Strain profile of a graded SiGe buffer on Si(001) from two curvatures

I want the strain left in a graded buffer, given the wafer curvature before and after etching off its top. My data are made up for the exercise: substrate thickness H = 500 µm, buffer thickness h = 3 µm, etch depth d = 0.25 µm, curvatures κ₁ = 0.0112 m⁻¹ before and κ₂ = 0.0031 m⁻¹ after, with independent standard errors s = 0.0001 m⁻¹. Temperature is fixed, the bare substrate is flat, and κ > 0 means a convex film side.

Forward model

I assume a free, bonded, linearly elastic plate with small deflections and equibiaxial plane stress, far from its edge. Height z runs upward from the interface. With biaxial modulus M(z) and stress-free strain eₘ(z), meaning lattice misfit minus plastic relaxation,

σ = M(e₀ + κz − eₘ),

where e₀ is the interface strain. I define Iₙ = ∫Mzⁿ dz and Jₙ = ∫Meₘzⁿ dz through the stack. Zero net force and moment require

I₀e₀ + I₁κ = J₀, I₁e₀ + I₂κ = J₁,

so

κ = (I₀J₁ − I₁J₀)/(I₀I₂ − I₁²).

For films thin against a substrate of modulus Mₛ, I₀ → MₛH, I₁ → −MₛH²/2, I₂ → MₛH³/3 and J₁/(HJ₀) → 0. This leaves Stoney terms,

κ = 6J₀/(MₛH²) = −6Σσᵢhᵢ/(MₛH²),

with σᵢ the mean of −Meₘ over layer i of thickness hᵢ.

For Si(001), the compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018) give Mₛ = C₁₁ + C₁₂ − 2C₁₂²/C₁₁ = 180.2 GPa. My model buffer has M = Mₛ(1 − bz/h), with an assumed b = 0.08. I take eₘ = 0 below a = h − w and eₘ = g(z − a) above, unchanged by etching. The unknowns are the unrelaxed thickness w and the misfit gradient g.

For remaining buffer thickness t > a, with u = t − a and m = bMₛ/h,

Iₙ = Mₛ[tⁿ⁺¹ − (−H)ⁿ⁺¹]/(n + 1) − mtⁿ⁺²/(n + 2),
J₀ = g[M(a)u²/2 − mu³/3],
J₁ = aJ₀ + g[M(a)u³/3 − mu⁴/4].

Inversion

Each reading has the form κⱼ = gFⱼ(w), with t₁ = h and t₂ = h − d; Mₛ cancels. I solve F₂/F₁ = κ₂/κ₁ for w between d and h, then take g = κ₁/F₁:

w = 0.526 µm, g = 0.369 % per µm.

The model's surface stress before etching is then −321 MPa.

Errors

Holding H, h, d and b fixed, I write ρⱼ = δκⱼ/κⱼ and Lⱼ = ∂ln Fⱼ/∂w. To first order ρⱼ = δg/g + Lⱼδw, so with Δ = L₂ − L₁,

δw = (ρ₂ − ρ₁)/Δ, δg/g = (L₂ρ₁ − L₁ρ₂)/Δ.

Here L₁ = 3.81 µm⁻¹ and L₂ = 7.26 µm⁻¹. With rⱼ = s/κⱼ, the standard errors are

s(w) = √(r₁² + r₂²)/Δ = 0.010 µm,
s(g)/g = √(L₂²r₁² + L₁²r₂²)/Δ = 4.0 %.

The covariance of δw and δg/g is −(L₂r₁² + L₁r₂²)/Δ², a correlation coefficient of -0.977. For the surface value eₘ(h) = gw = 0.194 %, adding δw/w to δg/g replaces each Lⱼ by Lⱼ − 1/w. Its relative error is 2.3 %, smaller than that of g.

The crossing at w = 0.526 µm fixes both unknowns in the plot of g = κⱼ/Fⱼ(w), the gradient each reading requires with H, h, d and b held at the values above. Shifting κ₂, the less precise reading (r₂ = 3.2 % against r₁ = 0.89 %), by ±s slides the crossing along the falling κ₁ curve. A larger w therefore comes with a smaller g, so their errors are anticorrelated and partly cancel in the product gw.

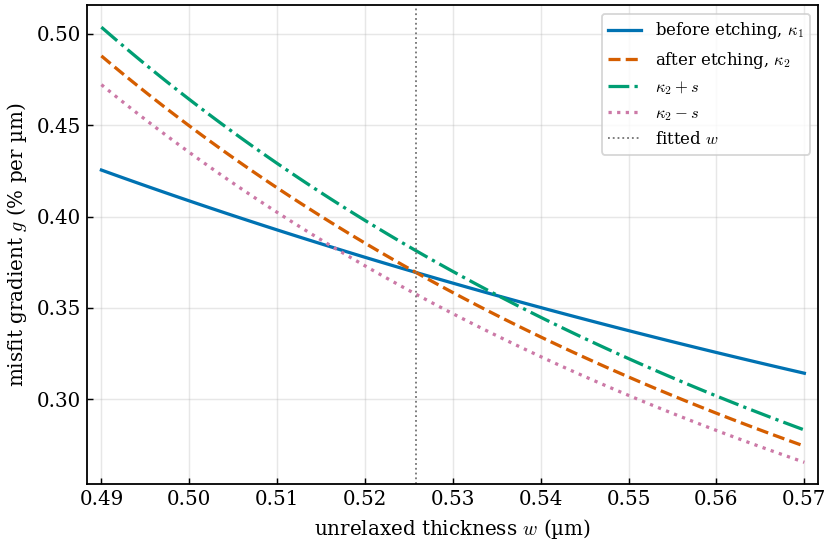

To trace thickness errors I use the Stoney limit with b = 0, where κⱼ = 3guⱼ²/H². Then

w = d/(1 − √(κ₂/κ₁)) = 0.528 µm,
g = κ₁H²/(3w²) = 0.335 % per µm.

In this limit, at fixed curvatures, δw/w = δd/d and δg/g = 2δH/H − 2δd/d: an error in etch depth shifts both parameters, while an error in substrate thickness shifts g alone.